\section*{Anisotropic scaling at a Lifshitz point}

At a Lifshitz point a disordered phase, a uniformly ordered phase and a spatially modulated phase meet. The modulation is confined to $m$ of the $d$ directions of space, and the correlation lengths along these directions and across them diverge with separate exponents.

\subsection*{Conventions}

Lengths are measured in lattice spacings, and $\mathcal H$ and free energies in units of $k_BT$. A position $x=(x_\parallel,x_\perp)$ has $m$ parallel and $d-m$ perpendicular components, with $1\le m\le d-1$. The corresponding parts of a wave vector are $q$ and $k$. A scalar order parameter $\psi$ is governed by
\begin{equation}\label{eq:H}
\mathcal H=\int d^dx\Big[\frac r2\psi^2+\frac\rho2(\nabla_\parallel\psi)^2+\frac\sigma2(\nabla_\parallel^2\psi)^2+\frac c2(\nabla_\perp\psi)^2+\frac u{4!}\psi^4-h\psi\Big],
\end{equation}
with $\sigma,c,u>0$ and a cutoff at large wave vectors. The free energy per volume is $f$, its singular part is $f_s$, and $M=\langle\psi\rangle$. The structure factor $S(q,k)$ is the Fourier transform of the connected correlation function, and the susceptibility is $\chi=S(0,0)$. The correlation lengths are the inverse half widths of $S$, and they define a correlation volume:
\begin{equation}\label{eq:xi}
S(1/\xi_\parallel,0)=S(0,1/\xi_\perp)=\frac\chi2,\qquad V_\xi=\xi_\parallel^{m}\xi_\perp^{d-m}.
\end{equation}

Two coordinates $t$ and $p$ vanish at the Lifshitz point. On the path $p=h=0$ the state is disordered for $t>0$ and uniformly ordered for $t<0$. Modulated order occurs for $p<0$, and $q_0$ is the position of the maximum of $S(q,0)$ at the boundary of the disordered phase.

The notation $X\asymp Y$ means that $X/Y$ stays between two positive constants in the limit considered. For $t\to0$ at $p=h=0$ the exponents are defined by
\begin{equation}\label{eq:def}
|f_s|\asymp|t|^{2-\alpha},\quad \chi\asymp|t|^{-\gamma},\quad \xi_\parallel\asymp|t|^{-\nu_\parallel},\quad \xi_\perp\asymp|t|^{-\nu_\perp}.
\end{equation}
The first law refers to $t<0$, and the other three are taken to hold on both sides. At $t=p=h=0$ and small wave vectors,
\begin{equation}\label{eq:eta}
S(q,0)\asymp|q|^{-(4-\eta_\parallel)},\qquad S(0,k)\asymp|k|^{-(2-\eta_\perp)}.
\end{equation}
The classical theory takes $f_s$ from the minimum of $\mathcal H$ and $S$ from the quadratic fluctuations about that minimum. In it $t=r$ and $p=\rho$.

\subsection*{Statement}

\textbf{Scaling relations.} Under the premises (A1)--(A3) of the first proof, or (B1)--(B4) of the second,
\begin{equation}\label{eq:hyper}
2-\alpha=m\nu_\parallel+(d-m)\nu_\perp,
\end{equation}
\begin{equation}\label{eq:fisher}
\gamma=(4-\eta_\parallel)\nu_\parallel=(2-\eta_\perp)\nu_\perp.
\end{equation}
Thus $\nu_\parallel$, $\nu_\perp$ and $\gamma$ fix the other three exponents.

\textbf{Classical exponents.} The classical theory has
\begin{equation}\label{eq:class}
\nu_\parallel=\tfrac14,\quad \nu_\perp=\tfrac12,\quad \gamma=1,\quad \eta_\parallel=\eta_\perp=0,\quad \alpha=0.
\end{equation}
These values satisfy \eqref{eq:fisher} for every $d$, and they satisfy \eqref{eq:hyper} at the upper critical dimension
\begin{equation}\label{eq:du}
d_u=4+\frac m2.
\end{equation}
As $t\to0$ the classical theory is stable against fluctuations for $d>d_u$ and unstable for $d<d_u$.

\textbf{Modulation.} In the classical theory the modulation wave number vanishes for $p\to0^-$ as
\begin{equation}\label{eq:q0}
q_0\asymp|p|^{1/2}.
\end{equation}

\subsection*{First proof: anisotropic renormalisation}

\paragraph{Homogeneity.}
Premise (A1) is that the short-wavelength modes can be integrated out and the lengths rescaled according to
\begin{equation}\label{eq:rescale}
x_\perp'=x_\perp/b,\qquad x_\parallel'=x_\parallel/b^{\theta},\qquad b>1,
\end{equation}
in such a way that the partition function is preserved up to a factor analytic in the couplings. Wave vectors become $k'=bk$ and $q'=b^\theta q$, and a volume is divided by $b^D$, where
\begin{equation}\label{eq:D}
D=m\theta+d-m.
\end{equation}

Premise (A2) is that for one value $\theta>0$ the Lifshitz point flows to a fixed point whose relevant scaling fields are $t$, $p$ and $h$. They transform as $t'=b^{y_t}t$, $p'=b^{y_p}p$ and $h'=b^{y_h}h$ with positive exponents, and the analytic factor generates no logarithms. The fields and wave vectors are normalised so that these laws hold up to values of order one.

Premise (A3) is that the irrelevant fields may be set to zero: in that limit $f_s$, $S$ and the half widths of $S$ stay finite and nonzero at the rescaled arguments used below.

The singular part of the total free energy is then the same before and after the transformation. Division by the volume gives
\begin{equation}\label{eq:fhom}
f_s(t,p,h)=b^{-D}f_s(b^{y_t}t,\,b^{y_p}p,\,b^{y_h}h).
\end{equation}
To find the law for $S$, let the field vary slowly in space, with $h'(x')=b^{y_h}h(x)$. The term of second order in $h$ in the total free energy is
\begin{equation}\label{eq:F2}
-\frac12\int\frac{d^mq\,d^{d-m}k}{(2\pi)^d}\,S(q,k)\,|\hat h(q,k)|^2.
\end{equation}
The Fourier transform of the field changes as $\hat h'(q',k')=b^{y_h-D}\hat h(q,k)$, and the measure in wave-vector space gains a factor $b^D$. Invariance of \eqref{eq:F2} for arbitrary $\hat h$ therefore requires, for the singular part of $S$,
\begin{equation}\label{eq:Shom}
S(q,k;t,p)=b^{\omega}S(b^\theta q,\,bk;\,b^{y_t}t,\,b^{y_p}p),\qquad \omega=2y_h-D.
\end{equation}

\paragraph{The two relations.}
Put $p=h=0$ and choose $b=|t|^{-1/y_t}$. Equations \eqref{eq:fhom} and \eqref{eq:Shom} become
\begin{equation}\label{eq:forms}
\begin{aligned}
f_s&=|t|^{D/y_t}f_s(\pm1,0,0),\\
S&=|t|^{-\omega/y_t}\,S\big(|t|^{-\theta/y_t}q,\,|t|^{-1/y_t}k;\,\pm1,0\big).
\end{aligned}
\end{equation}
The second line falls to half its value at the origin at fixed values of its first or second argument. Comparison with \eqref{eq:xi} and \eqref{eq:def} gives
\begin{equation}\label{eq:yexp}
\nu_\parallel=\frac\theta{y_t},\quad \nu_\perp=\frac1{y_t},\quad 2-\alpha=\frac D{y_t},\quad \gamma=\frac\omega{y_t}.
\end{equation}
Inserting \eqref{eq:D} in the third of these yields $2-\alpha=m\theta/y_t+(d-m)/y_t$, which is \eqref{eq:hyper}.

Next put $t=p=0$ in \eqref{eq:Shom}. For $q=0$ the choice $b=1/|k|$ gives $S\propto|k|^{-\omega}$. For $k=0$ the choice $b=|q|^{-1/\theta}$ gives $S\propto|q|^{-\omega/\theta}$. By \eqref{eq:eta},
\begin{equation}\label{eq:omega}
2-\eta_\perp=\omega,\qquad 4-\eta_\parallel=\omega/\theta.
\end{equation}
Multiplying the first equation by $\nu_\perp$ and the second by $\nu_\parallel$ gives $\omega/y_t=\gamma$ in both cases, which is \eqref{eq:fisher}.

\paragraph{The modulation.}
For $p<0$ choose $b=|p|^{-1/y_p}$ and define the crossover exponent $\phi=y_p/y_t$. Then
\begin{equation}\label{eq:Sp}
S(q,0;t,p)=|p|^{-\omega/y_p}\,S\big(|p|^{-\theta/y_p}q,\,0;\,|p|^{-1/\phi}t,\,-1\big).
\end{equation}
Premise (A4) is that the disordered phase of the rescaled system ends at a finite value of $|p|^{-1/\phi}t$, with the maximum of $S$ at a nonzero value of the first argument. Both values are independent of $p$, so
\begin{equation}\label{eq:betaq}
q_0\propto|p|^{\theta/y_p}=|p|^{\nu_\parallel/\phi}.
\end{equation}

\paragraph{The Gaussian fixed point.}
For $u=0$ the Fourier modes in \eqref{eq:H} are independent, and removing some of them leaves the couplings of the others unchanged. Substituting \eqref{eq:rescale} and $\psi'(x')=b^{\Delta}\psi(x)$ in each term of \eqref{eq:H} gives
\begin{equation}\label{eq:flow}
\begin{aligned}
c'&=b^{D-2\Delta-2}c,&\sigma'&=b^{D-2\Delta-4\theta}\sigma,&\rho'&=b^{D-2\Delta-2\theta}\rho,\\
r'&=b^{D-2\Delta}r,&h'&=b^{D-\Delta}h,&u'&=b^{D-4\Delta}u.
\end{aligned}
\end{equation}
Keeping $c$ fixed requires $\Delta=(D-2)/2$. Keeping $\sigma$ fixed as well requires $4\theta=2$. Hence $\theta=1/2$, $D=d-m/2$, and
\begin{equation}\label{eq:gauss}
y_t=2,\quad y_p=1,\quad y_h=\frac{D+2}2,\quad y_u=4-D=4+\frac m2-d.
\end{equation}
To first order in $u$ the removed modes add to $r$ a term proportional to $u$ and leave the other couplings unchanged. The linearised map is therefore triangular and keeps these eigenvalues.

With $\omega=2$, equations \eqref{eq:yexp} and \eqref{eq:omega} give the values of $\nu_\parallel$, $\nu_\perp$, $\gamma$, $\eta_\parallel$ and $\eta_\perp$ in \eqref{eq:class}. With $\phi=1/2$, equation \eqref{eq:betaq} gives \eqref{eq:q0}. The quartic coupling shrinks under the transformation for $d>4+m/2$ and grows for $d<4+m/2$, which establishes \eqref{eq:du}.

To obtain $\alpha$ for $d>d_u$, keep $u$ as an argument of $f_s$ at $p=h=0$. For $t<0$,
\begin{equation}\label{eq:danger}
f_s(t;u)=|t|^{D/2}f_s\big(-1;\,u|t|^{-y_u/2}\big),
\end{equation}
and the last argument tends to zero with $t$. The substitution $\psi=u^{-1/2}\tilde\psi$ puts a factor $1/u$ in front of $\mathcal H$, so by Laplace's method $f_s(-1;u)\propto1/u$ for small $u$. It follows that $f_s\propto|t|^{(D+y_u)/2}/u=t^2/u$, and $\alpha=0$. The curvature of $\mathcal H$ at its minimum is independent of $u$, so $S$ stays finite in the same limit and its exponents keep their Gaussian values.

\subsection*{Second proof: fluctuations of one correlation volume}

This proof works at a fixed length scale and uses two-sided bounds. Its tool is the fact that $|t|^a\asymp|t|^{a'}$ for $t\to0$ implies $a=a'$. Unless stated otherwise, $p=h=0$.

\paragraph{Matching at the half width.}
Premise (B1) is that waves shorter than the correlation length respond as they do at the Lifshitz point, up to bounded factors. That is, uniformly below a fixed wave number,
\begin{equation}\label{eq:match}
\begin{aligned}
S(q,0;t)&\asymp S(q,0;0)\quad\text{for }|q|\ge1/\xi_\parallel,\\
S(0,k;t)&\asymp S(0,k;0)\quad\text{for }|k|\ge1/\xi_\perp.
\end{aligned}
\end{equation}
At the lower ends of these ranges the left sides equal $\chi/2$ by \eqref{eq:xi}, and the right sides follow from \eqref{eq:eta}. Therefore
\begin{equation}\label{eq:chi}
\chi\asymp\xi_\parallel^{\,4-\eta_\parallel}\asymp\xi_\perp^{\,2-\eta_\perp}.
\end{equation}
Inserting \eqref{eq:def} and equating the powers of $|t|$ proves \eqref{eq:fisher}.

\paragraph{Variance of the block average.}
Let $t<0$, and let $\bar\psi$ be the average of $\psi$ with a normalised Gaussian weight whose standard deviation is $\xi_\parallel$ in each parallel direction and $\xi_\perp$ in each perpendicular one. The mean of $\bar\psi$ is $M$. Its variance is the integral of $S$ times the squared Fourier transform of the weight, $\exp(-q^2\xi_\parallel^2-k^2\xi_\perp^2)$. With $Q=q\xi_\parallel$ and $K=k\xi_\perp$,
\begin{equation}\label{eq:var}
\operatorname{Var}\bar\psi=\frac{\chi}{V_\xi}\,I,\qquad I=\int\frac{d^mQ\,d^{d-m}K}{(2\pi)^d}\,\frac S\chi\,e^{-Q^2-K^2}.
\end{equation}

Premise (B2) is that $\chi$ sets the height of the whole peak: $S\le C_1\chi$ for all wave vectors, and $S\ge C_2\chi$ where $|Q|\le1$ and $|K|\le1$, with positive constants independent of $t$. Since $S$ is nonnegative, restricting the integral to that region gives a lower bound, and integrating the full Gaussian gives an upper bound:
\begin{equation}\label{eq:bounds}
\frac{C_2e^{-2}v_mv_{d-m}}{(2\pi)^d}\le I\le\frac{C_1}{(4\pi)^{d/2}}.
\end{equation}
Here $v_n$ is the volume of the unit ball in $n$ dimensions. Thus $I\asymp1$, and the relative fluctuation of a correlation volume is
\begin{equation}\label{eq:g}
g=\frac{\operatorname{Var}\bar\psi}{M^2}\asymp\frac{\chi}{M^2V_\xi}.
\end{equation}

\paragraph{Free energy of a correlation volume.}
Displacing the order parameter by its own size costs $M^2/(2\chi)$ per volume in the harmonic approximation. Premise (B3) is that the free energy gained by ordering is of this order, $|f_s|\asymp M^2/\chi$. Then \eqref{eq:g} becomes
\begin{equation}\label{eq:gexp}
g\asymp\frac1{|f_s|V_\xi}\asymp|t|^{\,m\nu_\parallel+(d-m)\nu_\perp-(2-\alpha)}.
\end{equation}
Premise (B4) is that the fluctuation of a correlation volume stays comparable with its mean, $g\asymp1$. The exponent in \eqref{eq:gexp} must then vanish, which proves \eqref{eq:hyper}. Equivalently, each correlation volume holds a singular free energy of order $k_BT$.

\paragraph{Classical values by minimisation.}
At $\rho=0$ the gradient terms of \eqref{eq:H} are nonnegative, so the minimum is uniform. For $r>0$ it lies at $M=0$, and $\chi=1/r$. For $r<0$ the condition $rM+uM^3/6=0$ gives
\begin{equation}\label{eq:landau}
M^2=\frac{6|r|}u,\qquad \chi=\frac1{2|r|},\qquad f_s=-\frac{3r^2}{2u}=-\frac{M^2}{8\chi}.
\end{equation}
On either side, equipartition of the quadratic fluctuations gives
\begin{equation}\label{eq:Scl}
S=\frac1{\chi^{-1}+\sigma q^4+ck^2},\qquad \xi_\parallel=(\sigma\chi)^{1/4},\qquad \xi_\perp=(c\chi)^{1/2}.
\end{equation}
All the values in \eqref{eq:class} can be read from these two equations.

The classical solution obeys (B1), because the ratio of the two sides of \eqref{eq:match} lies between $1/2$ and $1$. It obeys (B2) with $C_1=1$ and $C_2=1/3$, because $S/\chi=1/(1+Q^4+K^2)$. It obeys (B3) by \eqref{eq:landau}. The integral $I$ is a constant $I_0$, and $V_\xi\propto\chi^\lambda$ with
\begin{equation}\label{eq:lambda}
\lambda=\frac m4+\frac{d-m}2=2+\frac12\Big(d-4-\frac m2\Big).
\end{equation}
Using $M^2/\chi=3(2|r|)^2/u$ in \eqref{eq:var} and \eqref{eq:g} gives
\begin{equation}\label{eq:ginz}
g=\frac{I_0\,u}{3\,\sigma^{m/4}c^{(d-m)/2}}\,(2|r|)^{\lambda-2}.
\end{equation}
For $d>4+m/2$ this ratio tends to zero with $r$, in agreement with an expansion about the minimum. For $d<4+m/2$ it diverges, and the expansion contradicts its own premise of small fluctuations. It is constant at $d=4+m/2$, where $\lambda=2$ and the classical values satisfy \eqref{eq:hyper}. This establishes \eqref{eq:du}.

\paragraph{The modulation.}
For $\rho<0$, completing the square in the inverse structure factor of the disordered state gives
\begin{equation}\label{eq:square}
S^{-1}=r-\frac{\rho^2}{4\sigma}+\sigma\Big(q^2+\frac\rho{2\sigma}\Big)^2+ck^2.
\end{equation}
For $r>\rho^2/(4\sigma)$ every mode is stable and, since $u>0$, the minimum of $\mathcal H$ is $\psi=0$. Below this value a wave of small amplitude with $k=0$ and $|q|=q_0$ lowers $\mathcal H$, where
\begin{equation}\label{eq:q0cl}
q_0=\Big(\frac{|\rho|}{2\sigma}\Big)^{1/2}.
\end{equation}
This proves \eqref{eq:q0}.

\paragraph{A direct evaluation.}
For $u=\rho=0$ and $r>0$ the free energy per correlation volume can be computed in closed form. Gaussian integration gives $f$ as half the integral of $\ln S^{-1}$ over wave vectors, up to a constant, so $\partial_r^2f$ is minus half the integral of $S^2$. For $\lambda<2$ the latter converges without the cutoff, whose removal changes $f$ by terms analytic in $r$. Write $S^2=\int_0^\infty ds\,s\,e^{-s/S}$. The $k$ integral then gives $(4\pi cs)^{-(d-m)/2}$, and the $q$ integral gives $\Gamma(m/4)(\sigma s)^{-m/4}/[2(4\pi)^{m/2}\Gamma(m/2)]$. The remaining integral over $s$ is $\Gamma(2-\lambda)r^{\lambda-2}$, so
\begin{equation}\label{eq:B}
\partial_r^2f=-\frac{B}{2r^2V_\xi},\qquad B=\frac{\Gamma(m/4)\,\Gamma(2-\lambda)}{2(4\pi)^{d/2}\,\Gamma(m/2)}.
\end{equation}
For $\lambda\ne1$, two integrations in $r$ give
\begin{equation}\label{eq:fV}
f_sV_\xi=-\frac{B}{2\lambda(\lambda-1)}.
\end{equation}
This number is independent of $r$, $\sigma$ and $c$, so $f_s$ varies with the power $m\nu_\parallel+(d-m)\nu_\perp$ of $r$. For $d=3$ and $m=1$ it equals $-\sqrt2/(10\pi)$.

\subsection*{Application to the ANNNI model}

The axial next-nearest-neighbour Ising (ANNNI) model has spins $s_i=\pm1$ on the simple cubic lattice, with energy
\begin{equation}\label{eq:annni}
E=-J_1\sum_{\langle ij\rangle}s_is_j-J_2\sum_i s_is_{i+2\hat z},\qquad J_1>0,\quad \kappa=-J_2/J_1.
\end{equation}
The first sum counts each nearest-neighbour pair once, and $\hat z$ is the unit step along one axis, so $d=3$ and $m=1$. In the mean-field approximation the spins are independent, with means $\psi_i$. Each site contributes $\psi_i^2/2+\psi_i^4/12+\dots$ to the free energy through its entropy, apart from a constant. Hence $u=2$, and with $c=J_1/(k_BT)$ the disordered state has
\begin{equation}\label{eq:Slat}
S^{-1}=1-2c\,(\cos k_1+\cos k_2+\cos q-\kappa\cos2q).
\end{equation}
Expansion to order $k^2$ and $q^4$ gives the coefficients of \eqref{eq:H}:
\begin{equation}\label{eq:coef}
r=1-(6-2\kappa)c,\qquad \rho=(1-4\kappa)c,\qquad \sigma=\frac{16\kappa-1}{12}\,c.
\end{equation}
The mean-field Lifshitz point, $r=\rho=0$, lies at $\kappa=1/4$ and $k_BT=11J_1/2$, where $c=2/11$ and $\sigma=1/22$.

For $\kappa>0$ the bracket in \eqref{eq:Slat} is a concave quadratic function of $\cos q$. For $\kappa>1/4$ its maximum gives the wave number and the temperature of the instability:
\begin{equation}\label{eq:lat}
\cos q_0=\frac1{4\kappa},\qquad \frac{k_BT_c}{J_1}=4+2\kappa+\frac1{4\kappa}.
\end{equation}
As $\kappa\to1/4$, $q_0$ approaches $[2(4\kappa-1)]^{1/2}$, in agreement with \eqref{eq:q0}. The temperature $T_c$ exceeds the one at which $r=0$ by $(4\kappa-1)^2J_1/(4\kappa k_B)$, in agreement with $\phi=1/2$.

For the given ratio $J_2/J_1=-0.27$, the mean-field approximation yields $k_BT_c=5.466\,J_1$ and $q_0=0.387$, a period of 16.2 lattice spacings. The continuum formula \eqref{eq:q0cl} gives $q_0=[6(4\kappa-1)/(16\kappa-1)]^{1/2}=0.380$, which is smaller by 1.8 percent.

The expansion of \eqref{eq:Slat} to order $q^4$ can be tested over a range of $\kappa$ by plotting the mean-field wave number $q_0$ at the instability from the lattice result \eqref{eq:lat}, the continuum formula \eqref{eq:q0cl} and the limiting law $[2(4\kappa-1)]^{1/2}$. All three vanish with the same square root at the Lifshitz point $\kappa=1/4$, as \eqref{eq:q0} requires, and they are still close at the given $\kappa=0.27$. At larger $\kappa$ the continuum formula falls increasingly below the lattice result, while the limiting law rises above it.

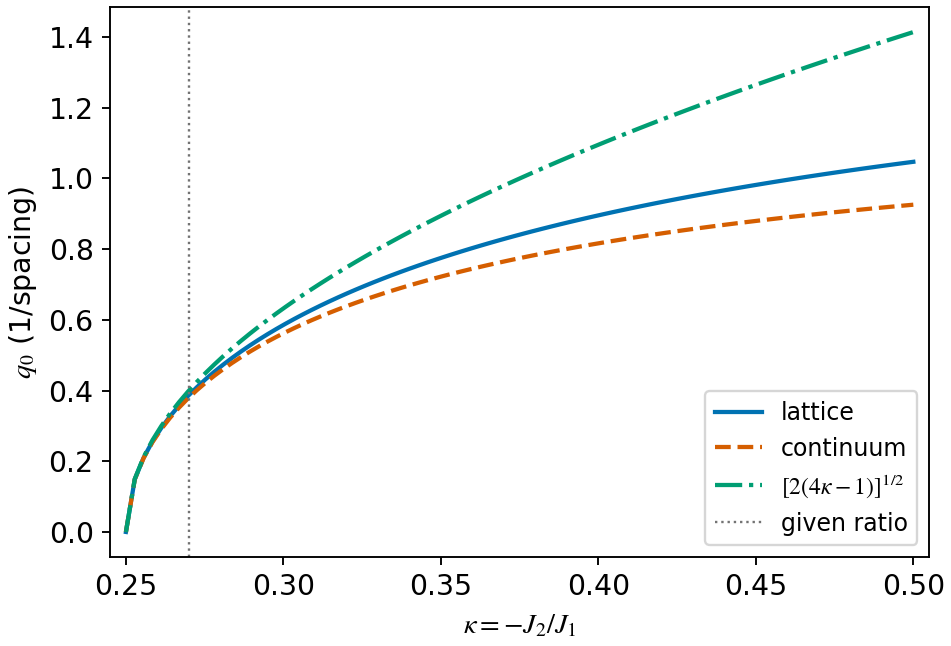

For $m=1$ the upper critical dimension is $9/2$, so in three dimensions \eqref{eq:ginz} grows as $|r|^{-3/4}$. Carrying out the $K$ integral in \eqref{eq:var} gives, in terms of the exponential integral $E_1$,
\begin{equation}\label{eq:I0}
I_0=\frac1{4\pi^2}\int_0^\infty dQ\,e^{-Q^2}e^{1+Q^4}E_1(1+Q^4)=0.0113.
\end{equation}
Take $\rho=0$ and $r=-0.0001$, with $c$ and $\sigma$ held at their values at the mean-field Lifshitz point. Then $\xi_\parallel=3.88$, $\xi_\perp=30.2$ and $g=53$. Since $g>1$, the classical theory fails its own test there and does not determine the exponents of the lattice model. Under the premises of either proof, which make no use of the mean-field value of $\kappa$, those exponents obey \eqref{eq:fisher} and
\begin{equation}\label{eq:three}
2-\alpha=\nu_\parallel+2\nu_\perp.
\end{equation}

\subsection*{What each route assumes}

Both routes assume a scalar order parameter with the short-range Hamiltonian \eqref{eq:H}, isotropic within each of the two subspaces. Both assume uniform order for $t<0$ at $p=0$, and the power laws \eqref{eq:def} and \eqref{eq:eta} without logarithmic factors.

\paragraph{The renormalisation route.}
This route assumes a transformation that preserves the partition function (A1), a fixed point with one anisotropy exponent and three relevant fields (A2), and finite limits when the irrelevant fields vanish (A3). Relation \eqref{eq:hyper} uses (A3) for $f_s$ and for the lengths, whereas \eqref{eq:fisher} uses it for $S$ and the lengths. For $d>d_u$ the factor $1/u$ found from \eqref{eq:danger} violates (A3) for $f_s$ and leaves it intact for $S$. The classical exponents accordingly violate \eqref{eq:hyper} there and still obey \eqref{eq:fisher}.

The value of $d_u$ comes from the flow linearised about the Gaussian fixed point. For $d<d_u$ the existence of another fixed point is the content of (A2), and at $d=d_u$ the linearised flow leaves the fate of $u$ undecided. With the further premise (A4), the route gives the law \eqref{eq:betaq} for the modulation at any such fixed point.

\paragraph{The fluctuation route.}
This route assumes bounds on observable quantities and needs neither a fixed point nor a homogeneous function. Relation \eqref{eq:fisher} follows from the matching premise (B1) alone. Relation \eqref{eq:hyper} follows from the bounds on the peak (B2), the estimate of the ordering free energy (B3) and the condition $g\asymp1$ (B4), without use of (B1). If (B4) is weakened to the requirement that $g$ be bounded above, \eqref{eq:gexp} gives the inequality
\begin{equation}\label{eq:ineq}
m\nu_\parallel+(d-m)\nu_\perp\ge2-\alpha.
\end{equation}
The classical exponents satisfy it for $d\ge d_u$. For $d>d_u$ they obey (B1)--(B3) and violate (B4), because $g\to0$. The route obtains $d_u$ by taking small $g$ as the criterion for the classical theory, and it obtains \eqref{eq:q0} within that theory.

\paragraph{Relation between the premises.}
Differentiating \eqref{eq:fhom} with respect to $h$ gives $M\propto|t|^{(D-y_h)/y_t}$, provided the amplitude is finite and nonzero. With \eqref{eq:yexp} this gives $M^2/\chi\propto|t|^{D/y_t}$, the same power as in $f_s$ and in $1/V_\xi$. The premises of the first route therefore imply (B3) and, together with (B2), also (B4). Above $d_u$ the failure of (A3) for $f_s$ and the failure of (B4) express the same fact: the free energy of a correlation volume, $|f_s|V_\xi\propto|t|^{-(d-d_u)/2}$, diverges as $t\to0$.